UNIFORM COMPOSITION UNDER A SHOWERHEAD DESPITE STRONG DEPLETION

Claim. A dilute precursor enters uniformly through a showerhead, is consumed in the plasma at a uniform first-order rate K, and leaves radially. Then at every radius

n = n_in/(1 + K t), t = gap volume / volumetric feed rate.

Depletion lowers n and with it the growth rate. It produces no radial thickness gradient.

1. PREMISES AND SYMBOLS

Geometry. Wafer and showerhead are parallel discs of radius R, separated by a gap H. The radius r runs from the axis to the edge, where gas leaves all round.

P1. Steady state, axial symmetry.
P2. Uniform temperature T and pressure p, hence uniform total number density N = p/(k_B T) (ideal gas).
P3. Uniform injection: v is the volume of gas entering per unit showerhead area and time, taken at the T and p of the gap. Total volumetric feed Q = πR²v.
P4. Dilute precursor: reaction does not change the total volume flow. Section 2 gives a sufficient condition.
P5. Precursor is lost in the gas at the rate K n per unit volume, with K the same everywhere. It has no direct surface loss.
P6. Each vertical column is well mixed, so n depends on r alone. Section 6 relaxes this.
P7. Radial transport is by flow. Section 5 adds radial diffusion.

n_in is the precursor density in the injected gas at the T and p of the gap: n_in = x_in N, with x_in the feed mole fraction. The precursor flux entering per unit area is v n_in.

From P3, t = πR²H/Q = H/v. Define κ = K t.

2. THE FLOW

Gas entering inside radius r must leave through the cylinder of area 2πrH. With u the gap-mean radial velocity and N uniform,

2πrH u = πr² v, so u = v r/(2H) = r/(2t).

The velocity grows linearly with r because the injected area grows as r² and the exit area as r.

Condition behind P4. Let each consumed precursor molecule, with the reactions that follow, add ν molecules to the gas. The added number per area and time is νKHn; the feed is vN. In the solution found below, n = x_in N/(1 + κ), so

added/feed = νKHn/(vN) = ν x_in κ/(1 + κ).

Its magnitude is below |ν| x_in. |ν| x_in ≪ 1 is therefore sufficient for P4, whatever the depletion.

3. PRECURSOR BALANCE

Take the ring from r to r + dr.

Net outflow by radial flow: d(2πrH u n)
Injection: v n_in 2πr dr
Plasma consumption: K n 2πrH dr

Steady state, divided by 2π dr:

d(rH u n)/dr = r v n_in − r K H n.

Insert rHu = v r²/2 and differentiate:

v r n + (v r²/2) dn/dr = r v n_in − r K H n.

Divide by r v and use H/v = t:

(r/2) dn/dr + (1 + κ) n = n_in. (A)

Lemma. For constants b > 0 and c, the bounded solution of (r/2) dy/dr + b y = c on 0 < r ≤ R is y = c/b, and there is no other.

Proof. Multiply by 2r^(2b−1). The left side becomes a total derivative:

d(r^(2b) y)/dr = 2c r^(2b−1).

Integrate from 0 to r. Since y is bounded and b > 0, r^(2b) y vanishes at r = 0. Thus

r^(2b) y = (c/b) r^(2b), so y = c/b. ∎

Apply it to (A) with b = 1 + κ, c = n_in:

n = n_in/(1 + K t), for every r. (B)

The consumed fraction of the feed is 1 − n/n_in = κ/(1 + κ). It tends to one as κ grows, while dn/dr stays zero.

4. WHY THE RADIUS DROPS OUT

View 1: dilution against consumption. Follow a column of gas outward at velocity u. Dividing (A) by t gives

u dn/dr = (n_in − n)/t − K n.

Fresh gas pulls n towards n_in at the rate 1/t; the plasma pulls it towards zero at the rate K. Neither rate contains r. The two balance at (B).

View 2: ages. Gas that entered at r₀ moves as dr/ds = r/(2t), with s the time since entry. It reaches r after time s if

r₀ = r exp(−s/(2t)).

Gas crossing r with age above s entered inside r₀. Its share of the flow is

r₀²/r² = exp(−s/t).

The age distribution is therefore exp(−s/t)/t at every radius, with mean t. A precursor molecule survives to age s with probability exp(−K s). Averaging,

n/n_in = ∫₀^∞ exp(−K s) exp(−s/t) ds/t = 1/(1 + K t).

This is (B) again. Gas near the edge contains old gas from the centre, but also fresh gas injected nearby, in the same proportions as at any other radius.

Contrast: the same feed on the axis. Let all of Q enter at r = 0. Now the volume flow through every cylinder is Q, and

Q dn/dr = −K n 2πrH.

Separate and integrate from the axis, using πR²H/Q = t:

n = n_in exp(−κ r²/R²). (C)

The edge-to-centre ratio is exp(−κ). Volume, feed and K are the same as before; distributed injection removes the gradient.

The plot below compares (B) and (C) across the radius for κ = 1 and κ = 3, with the same volume and total feed for both ways of injection. Under the showerhead, the larger κ lowers the whole profile from 1/2 to 1/4 and leaves it flat. With axial feed, the density starts at n_in on the axis and falls towards the edge, further for the larger κ.

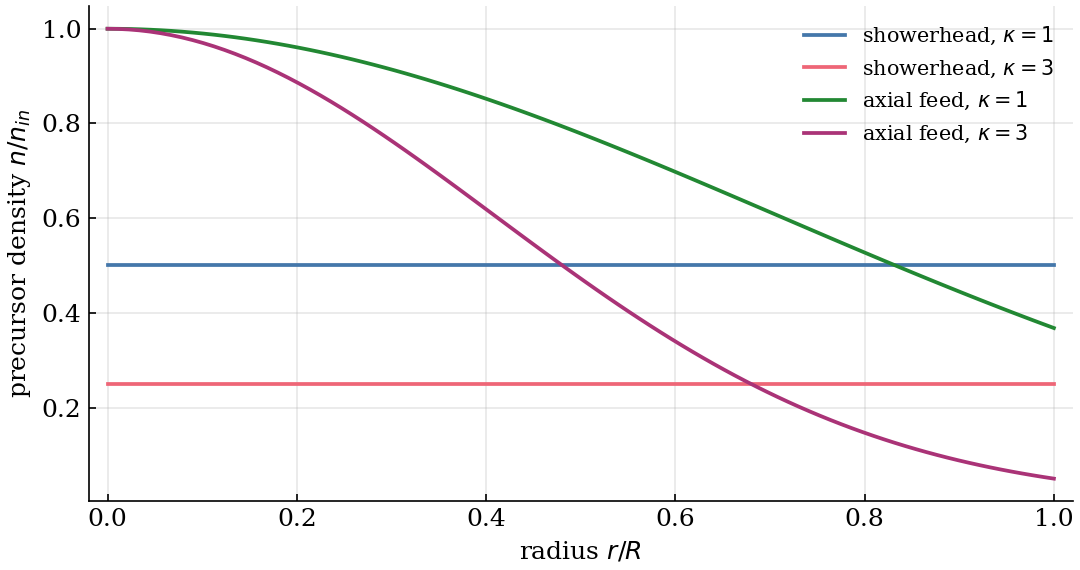

5. RADIAL DIFFUSION

Let the precursor also diffuse radially with constant coefficient D > 0. The ring balance gains D H (1/r) d(r dn/dr)/dr on its supply side. After division by v:

(r/2) dn/dr + (1 + κ) n = n_in + D t (1/r) d(r dn/dr)/dr.

Edge premise: no diffusive flux at the outlet, dn/dr = 0 at r = R. Regularity on the axis gives dn/dr = 0 at r = 0.

The constant (B) satisfies the equation and both conditions. It is the sole smooth solution. Let δ be the difference of two solutions; it obeys the equation with n_in removed. Suppose δ has a positive maximum.

– Inside, δ′ = 0 and δ″ ≤ 0 there.
– At r = R, δ′ = 0 by the edge condition, and a maximum then needs δ″ ≤ 0.
– At r = 0, the diffusion operator equals 2δ″ ≤ 0.

In each case the diffusion term is ≤ 0 while (1 + κ)δ > 0: a contradiction. The same argument for −δ excludes a negative minimum. So δ = 0.

6. CONCENTRATION VARYING ACROSS THE GAP

Drop P6. Let z run from the wafer (z = 0) to the showerhead (z = H). Take the flow as radial velocity r f(z) and vertical velocity w(z), with w(0) = 0 and w(H) = −v. Constant density requires

2f + dw/dz = 0.

Try n = n(z). With diffusion coefficient D > 0, the steady balance is

w n′ − D n″ = −K n.

Boundary conditions:
wafer, no direct precursor loss: n′(0) = 0;
showerhead, total flux equal to the feed: w n − D n′ = −v n_in at z = H.

No r appears in the equation or in these conditions, and a function of z alone also satisfies the edge condition of section 5.

Such a solution exists. For a linear two-point problem it suffices that the version with n_in = 0 has just the zero solution. A positive maximum with n′ = 0 would need D n″ = K n > 0, which contradicts a maximum; this covers the interior and z = 0. At z = H the condition gives D n′ = −v n < 0, whereas a maximum there needs n′ ≥ 0. Negative minima are excluded likewise.

Radial uniformity thus holds for any f(z) of this kind. For the gap mean, write w n′ = (w n)′ + 2f n and integrate from 0 to H:

v n_in = ∫₀^H (2f + K) n dz.

If f does not depend on z, then 2f = v/H = 1/t, and the mean n̄ obeys

v n_in = H n̄ (1/t + K), so n̄ = n_in/(1 + K t).

For this plug-like radial flow, (B) holds for the gap mean at any D > 0.

Explicit case κ = 2. Put s = z/H and P = vH/D. The balance becomes n_ss/P + s n_s − 2n = 0, with n + n_s/P = n_in at s = 1. Its solution is

n = n_in (1 + P s²)/(3 + P).

The mean over s is n_in (1 + P/3)/(3 + P) = n_in/3, as (B) requires.

7. FROM COMPOSITION TO THICKNESS

Return to P6 and P7. Film growth needs one more species.

P8. Each consumed precursor molecule yields one silicon-bearing intermediate, of density m, absent from the feed.
P9. The intermediate sticks to the wafer with flux k_w m and to the showerhead with flux k_h m; k_w and k_h are uniform. Otherwise it leaves with the gas.
P10. Each intermediate that sticks adds one silicon atom to the film. The oxide holds N_f silicon atoms per volume.

The ring balance has the same form as before, with source KHn in place of the feed:

(v r/2) dm/dr + v m = K H n − (k_w + k_h) m.

Divide by v. By (B) the source is constant, so the lemma applies with b = 1 + (k_w + k_h)/v and c = κ n:

m = K H n/(v + k_w + k_h), for every r.

Growth rate:

G = k_w m/N_f = k_w K H n_in / [N_f (v + k_w + k_h)(1 + K t)]. (D)

G contains no r. After any deposition time the thickness is uniform.

Silicon check, per unit area and time. From the result for m, (v + k_w + k_h)m = KHn = vκn. Adding the unreacted outflow vn gives v(1 + κ)n = v n_in: feed equals outflow plus deposits.

Effect of depletion on G. Holding n at n_in would give G₀ = (1 + κ)G. So G/G₀ = 1/(1 + κ), the same factor at every radius. With v, H, n_in, k_w, k_h and N_f fixed,

d ln G/d ln K = 1/(1 + κ).

With these quantities fixed, a larger K raises G by less and less, towards the feed-limited value k_w v n_in/[N_f (v + k_w + k_h)].

8. NUMERICAL ILLUSTRATION: TEOS–OXYGEN OXIDE

Model reactor, given conditions:
R = 150 mm, H = 6 mm
T = 650 K, p = 300 Pa
total feed 3 × 10²⁰ molecules/s
TEOS mole fraction x_in = 0.5 percent, remainder oxygen

Assumed model parameters:
K = 60 s⁻¹
k_w = 0.3 m/s, k_h = 0.2 m/s
N_f = 2.2 × 10²⁸ m⁻³

Flow.
N = p/(k_B T) = 3.34 × 10²² m⁻³
Q = feed/N = 0.00897 m³/s
v = Q/(πR²) = 0.127 m/s
t = H/v = 47.3 ms

Depletion.
κ = K t = 2.84
n_in = x_in N = 1.67 × 10²⁰ m⁻³
n = n_in/(1 + κ) = 4.36 × 10¹⁹ m⁻³
n/n_in = 0.261

The plasma consumes 73.9 percent of the TEOS, more than half of the feed.

Dilution test. Complete oxidation reads

Si(OC₂H₅)₄ + 12 O₂ → SiO₂ (film) + 8 CO₂ + 10 H₂O.

Gas molecules gained: ν = 8 + 10 − 1 − 12 = 5. If every consumed TEOS molecule followed this path, the gas added would be ν x_in κ/(1 + κ) = 1.8 percent of the feed. P4 sets this to zero.

Relative TEOS density n/n_in at three radii, equal total feed:

r/R = 0: showerhead 0.261; axial feed 1
r/R = 1/2: showerhead 0.261; axial feed 0.492
r/R = 1: showerhead 0.261; axial feed 0.0587

Growth.
m = 2.50 × 10¹⁹ m⁻³
G = 0.341 nm/s at every radius
G₀ = 1.31 nm/s if n were held at n_in

In this model depletion divides the growth rate by 1 + κ = 3.84 and leaves the thickness radially uniform.